# Electronic gradient and the generalised Fock matrix

## Premises and conventions

Atomic units are used. The spatial orbitals $\phi_p$ form a finite, real, orthonormal set shared by both spins. The indices $m,n,p,q,r,s$ run over all orbitals, and $\sigma,\tau$ label spin. From the fermion creation and annihilation operators define

$$E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\qquad e_{pqrs}=\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}.$$

The Hamiltonian is spin-free, with fixed nuclei:

$$\hat H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\,e_{pqrs}+h_{\rm nuc}.\tag{1}$$

Here $h_{pq}$ contains the kinetic energy and the nuclear attraction, $h_{\rm nuc}$ is the nuclear repulsion, and $(pq|rs)$ is the Coulomb interaction of the distributions $\phi_p\phi_q$ and $\phi_r\phi_s$. For real orbitals $h_{pq}=h_{qp}$ and $(pq|rs)=(qp|rs)=(pq|sr)=(rs|pq)$.

The reference state $|0\rangle$ is a normalised linear combination of determinants with real coefficients. Its density matrices are

$$D_{pq}=\langle0|E_{pq}|0\rangle,\qquad d_{pqrs}=\langle0|e_{pqrs}|0\rangle.$$

The orbitals are varied, at fixed determinant coefficients, through real parameters $\kappa_{pq}$:

$$\hat\kappa=\sum_{p>q}\kappa_{pq}(E_{pq}-E_{qp}),\qquad \mathcal E(\boldsymbol\kappa)=\langle0|e^{\hat\kappa}\hat He^{-\hat\kappa}|0\rangle.\tag{2}$$

The **electronic gradient** is $g_{pq}=\partial\mathcal E/\partial\kappa_{pq}$ at $\boldsymbol\kappa=\mathbf 0$.

## Statement

**General state.** Under these premises

$$g_{pq}=\langle0|[E_{pq}-E_{qp},\hat H]|0\rangle=2(F_{pq}-F_{qp}),\tag{3}$$

where the **generalised Fock matrix** is

$$F_{mn}=\sum_qD_{mq}h_{nq}+\sum_{qrs}d_{mqrs}\,(nq|rs).\tag{4}$$

The energy is therefore stationary under real orbital rotations if and only if $\mathbf F$ is symmetric.

**Closed shell.** Let $|0\rangle$ be one determinant with doubly occupied orbitals $i,j$ and empty (virtual) orbitals $a,b$, the occupied ones being numbered first. Define the ordinary Fock matrix, which is symmetric, by

$$f_{pq}=h_{pq}+\sum_j\big[2(pq|jj)-(pj|jq)\big].\tag{5}$$

Then

$$F_{in}=2f_{in},\quad F_{an}=0,\qquad g_{ai}=-4f_{ai},\quad g_{ij}=g_{ab}=0.\tag{6}$$

**Brillouin's condition.** The normalised single excitations $|i\to a\rangle=E_{ai}|0\rangle/\sqrt2$ of this determinant satisfy

$$\langle0|\hat H|i\to a\rangle=\sqrt2\,f_{ai}=-\frac{g_{ai}}{2\sqrt2}.\tag{7}$$

The gradient thus vanishes if and only if $\hat H$ couples the determinant to none of them.

## Proof

### 1. The exponential rotates the orbitals

Setting $\kappa_{qp}=-\kappa_{pq}$ defines an antisymmetric matrix $\boldsymbol\kappa$, and $\hat\kappa=\sum_{pq}\kappa_{pq}E_{pq}$. Since $E_{pq}^\dagger=E_{qp}$, we have $\hat\kappa^\dagger=-\hat\kappa$. Hence $e^{-\hat\kappa}$ is unitary, and (2) is the energy of the normalised state $e^{-\hat\kappa}|0\rangle$.

The anticommutation relations give

$$[E_{mn},a^\dagger_{p\sigma}]=\delta_{np}\,a^\dagger_{m\sigma},\qquad [E_{mn},a_{p\sigma}]=-\delta_{mp}\,a_{n\sigma}.\tag{8}$$

It follows that $[\hat\kappa,a^\dagger_{q\sigma}]=\sum_pa^\dagger_{p\sigma}\kappa_{pq}$, and each further commutator with $\hat\kappa$ supplies one more factor $\boldsymbol\kappa$. The Baker–Campbell–Hausdorff (BCH) expansion

$$e^{A}Be^{-A}=B+[A,B]+\tfrac12[A,[A,B]]+\dots$$

converges because a finite orbital set spans a finite-dimensional Fock space. With $A=-\hat\kappa$ it sums to

$$e^{-\hat\kappa}a^\dagger_{q\sigma}e^{\hat\kappa}=\sum_pa^\dagger_{p\sigma}\,(e^{-\boldsymbol\kappa})_{pq}.$$

Insert $e^{\hat\kappa}e^{-\hat\kappa}=1$ between the creation operators of a determinant, and note that $e^{-\hat\kappa}$ leaves the vacuum unchanged. Each determinant in $|0\rangle$ then becomes the same determinant of the orbitals

$$\tilde\phi_q=\sum_p\phi_p\,(e^{-\boldsymbol\kappa})_{pq}.\tag{9}$$

The matrix $e^{-\boldsymbol\kappa}$ is orthogonal, so these orbitals are orthonormal for any $\boldsymbol\kappa$, and the parameters can be varied without constraints.

### 2. The gradient is a commutator

The BCH expansion with $A=\hat\kappa$ and $B=\hat H$ gives

$$\mathcal E(\boldsymbol\kappa)=\langle0|\hat H|0\rangle+\sum_{p>q}\kappa_{pq}\langle0|[E_{pq}-E_{qp},\hat H]|0\rangle+O(\kappa^2).$$

The coefficient of $\kappa_{pq}$ is $g_{pq}$, which proves the first equality in (3).

Next, $[E_{pq},\hat H]^\dagger=-[E_{qp},\hat H]$. All matrix elements are real, so an operator and its adjoint have the same expectation value in $|0\rangle$. The two parts of the commutator therefore contribute equally:

$$g_{pq}=2\langle0|[E_{pq},\hat H]|0\rangle.\tag{10}$$

### 3. Evaluation of the commutator

Apply the product rule $[A,BC]=[A,B]C+B[A,C]$ with (8) to each operator in $E_{pq}$ and $e_{pqrs}$:

$$[E_{mn},E_{pq}]=\delta_{np}E_{mq}-\delta_{mq}E_{pn},$$

$$[E_{mn},e_{pqrs}]=\delta_{np}e_{mqrs}-\delta_{mq}e_{pnrs}+\delta_{nr}e_{pqms}-\delta_{ms}e_{pqrn}.$$

Interchanging both the two creators and the two annihilators shows that $e_{pqrs}=e_{rspq}$. The integrals have the same symmetry. After multiplication by $(pq|rs)$ and summation, the third term therefore equals the first and the fourth equals the second. This cancels the factor $1/2$ in (1). The constant $h_{\rm nuc}$ commutes with $E_{mn}$, and renaming the summation indices leaves

$$[E_{mn},\hat H]=\sum_q\big(h_{nq}E_{mq}-h_{qm}E_{qn}\big)+\sum_{qrs}\big[(nq|rs)\,e_{mqrs}-(qm|rs)\,e_{qnrs}\big].\tag{11}$$

### 4. The generalised Fock matrix

The expectation value of the two positive terms in (11) is $F_{mn}$ by definition (4). For the negative terms, use $E_{qn}^\dagger=E_{nq}$ and $e_{qnrs}^\dagger=e_{nqsr}$. For a real state these give $D_{qn}=D_{nq}$ and $d_{qnrs}=d_{nqsr}$. With the symmetries of the integrals,

$$\sum_qh_{qm}D_{qn}+\sum_{qrs}(qm|rs)\,d_{qnrs}=\sum_qD_{nq}h_{mq}+\sum_{qrs}d_{nqsr}\,(mq|sr)=F_{nm}.$$

Thus $\langle0|[E_{mn},\hat H]|0\rangle=F_{mn}-F_{nm}$. Substitution in (10) completes the proof of (3).

### 5. The closed-shell determinant

For a closed shell, $D_{ij}=2\delta_{ij}$ and all other elements of $\mathbf D$ are zero. An element $d_{pqrs}$ vanishes unless the creators refill the two occupied spin orbitals that the annihilators have emptied. The direct pairing $p=q$, $r=s$ contributes $+1$ for each of four spin combinations. The exchanged pairing $p=s$, $r=q$ contributes $-1$ for each of the two combinations with $\sigma=\tau$. Hence

$$d_{pqrs}=D_{pq}D_{rs}-\tfrac12D_{ps}D_{rq}.\tag{12}$$

Both density matrices vanish when their first index is virtual, so $F_{an}=0$. For an occupied first index, (4) becomes

$$F_{in}=2h_{ni}+\sum_j\big[4(ni|jj)-2(nj|ji)\big]=2f_{ni}=2f_{in}.$$

Equation (3) now gives

$$g_{ij}=4(f_{ij}-f_{ji})=0,\qquad g_{ab}=0,\qquad g_{ai}=2(0-2f_{ia})=-4f_{ai},$$

which proves (6). In matrix form $\mathbf F=\mathbf{Df}$, so the gradient elements are those of $2(\mathbf{Df}-\mathbf{fD})$. Inserting (12) in the expectation value of (1) gives the energy,

$$\mathcal E=\sum_i(h_{ii}+f_{ii})+h_{\rm nuc}.\tag{13}$$

The vanishing blocks correspond to redundant parameters. Because $E_{ij}|0\rangle=2\delta_{ij}|0\rangle$ and $E_{ab}|0\rangle=0$, a generator $\hat\kappa$ confined to these blocks annihilates $|0\rangle$, and its exponential leaves the state unchanged.

### 6. Brillouin's condition

A virtual orbital holds no electron to remove, so $E_{ia}|0\rangle=0$ and $\langle0|E_{ai}=0$. The squared norm of $E_{ai}|0\rangle$ is then

$$\langle0|E_{ia}E_{ai}|0\rangle=\langle0|[E_{ia},E_{ai}]|0\rangle=D_{ii}-D_{aa}=2,$$

which fixes the normalisation of $|i\to a\rangle$. Of the four terms of the commutator in (3), two survive:

$$g_{ai}=-\langle0|\hat HE_{ai}|0\rangle-\langle0|E_{ia}\hat H|0\rangle=-2\sqrt2\,\langle0|\hat H|i\to a\rangle.$$

Together with $g_{ai}=-4f_{ai}$ this proves (7). The conditions $\mathbf g=\mathbf 0$, $f_{ai}=0$ for all $a,i$, and $\mathbf{Df}=\mathbf{fD}$ are therefore equivalent. They do not require the occupied or the virtual block of $\mathbf f$ to be diagonal.

## Illustration: beryllium in three s functions

Take four electrons, nuclear charge $Z$ = 4 and $h_{\rm nuc}=0$. The basis consists of three normalised functions

$$\chi_\mu=(\zeta_\mu^3/\pi)^{1/2}e^{-\zeta_\mu r}$$

with the assumed exponents $\zeta_1$ = 3.0, $\zeta_2$ = 0.6 and $\zeta_3$ = 5.0 in inverse bohr. All numbers below belong to this model basis.

**Integrals.** Put $u=\zeta_\mu+\zeta_\nu$ and $v=\zeta_\lambda+\zeta_\rho$. The product $\chi_\mu\chi_\nu$ is the overlap $S_{\mu\nu}$ times the unit charge distribution $u^3e^{-ur}/8\pi$. By Gauss's law this distribution has the potential $[1-(1+ur/2)e^{-ur}]/r$. Radial integration with $\int_0^\infty r^ke^{-ur}dr=k!/u^{k+1}$ gives

$$S_{\mu\nu}=\left(\frac{2\sqrt{\zeta_\mu\zeta_\nu}}{u}\right)^3,\qquad h_{\mu\nu}=\tfrac12S_{\mu\nu}\,(\zeta_\mu\zeta_\nu-Zu),$$

$$(\mu\nu|\lambda\rho)=S_{\mu\nu}S_{\lambda\rho}\,\frac{uv\,(u^2+3uv+v^2)}{2(u+v)^3}.$$

**Starting determinant.** Gram–Schmidt orthonormalisation in the order $\chi_1,\chi_2,\chi_3$, with a positive coefficient of $\chi_p$ in $\phi_p$, defines the orbitals. Let $\phi_1$ and $\phi_2$ be doubly occupied and $\phi_3$ virtual. With the integrals transformed to these orbitals, (4) and (12) give $F_{mn}$ in hartree:

| | $n=1$ | $n=2$ | $n=3$ |
|---|---|---|---|
| $m=1$ | -9.33996 | 0.61854 | -3.14340 |
| $m=2$ | 0.61854 | -0.67396 | 0.03953 |
| $m=3$ | 0 | 0 | 0 |

The occupied block is symmetric, so $g_{21}=0$. The two remaining gradient elements can be compared with the central difference $[\mathcal E(\delta)-\mathcal E(-\delta)]/2\delta$. For this, one parameter at a time is set to $\pm\delta$, with $\delta$ = 0.0001, and (13) is evaluated with the rotated orbitals (9). In hartree:

| $ai$ | $f_{ai}$ | $g_{ai}=-4f_{ai}$ | central difference |
|---|---|---|---|
| 31 | -1.57170 | 6.28680 | 6.28680 |
| 32 | 0.01977 | -0.07907 | -0.07907 |

Since $g_{31}$ is positive, a small negative $\kappa_{31}$ lowers the energy. By (9), this adds $\phi_3$ to $\phi_1$ with a positive coefficient.

How does the energy of the starting determinant change under a finite rotation? The figure shows (13) with the rotated orbitals (9) as one parameter is varied and the other two are held at zero. Along $\kappa_{31}$ the energy has the tangent of slope $g_{31}$ = 6.29 hartree at the origin and a minimum at negative $\kappa_{31}$, along $\kappa_{32}$ the origin is already close to the minimum, and the redundant parameter $\kappa_{21}$ leaves the energy at -14.131 hartree.

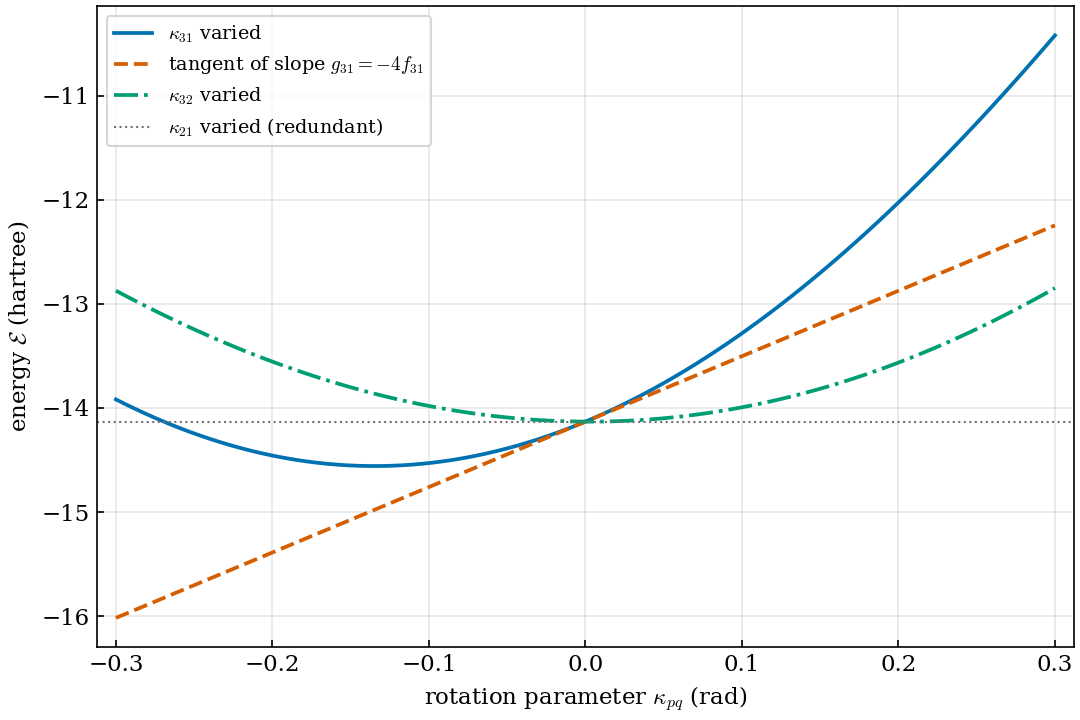

**Approach to the stationary point.** Choose the step

$$\kappa_{ai}=-\frac{g_{ai}}{4(f_{aa}-f_{ii})},\qquad \kappa_{21}=0.$$

The denominators are positive in each step taken here, so the first-order energy change $\sum_{ai}g_{ai}\kappa_{ai}$ is negative. Equation (3) holds at $\boldsymbol\kappa=\mathbf 0$, so after each step the rotated orbitals become the new reference and $\mathbf f$ is rebuilt. With $\lVert\mathbf g\rVert=(g_{31}^2+g_{32}^2)^{1/2}$, the sequence is:

| steps taken | $\mathcal E$ (hartree) | $\lVert\mathbf g\rVert$ (hartree) |
|---|---|---|
| 0 | -14.130933 | 6.29 |
| 1 | -14.557252 | 0.263 |
| 2 | -14.558377 | 0.0200 |
| 3 | -14.558382 | 0.00155 |
| 4 | -14.558382 | 1.22 × 10⁻⁴ |
| 5 | -14.558382 | 9.65 × 10⁻⁶ |

The gradient norm falls at every step, and the five steps lower the energy by 0.427 hartree. The Brillouin matrix element $\langle0|\hat H|1\to3\rangle$ goes from −2.22 to −2.63 × 10⁻⁶ hartree. The occupied-block element $f_{21}$ is still 0.298 hartree at the end. It enters $F_{12}$ and $F_{21}$ equally and so contributes nothing to the gradient.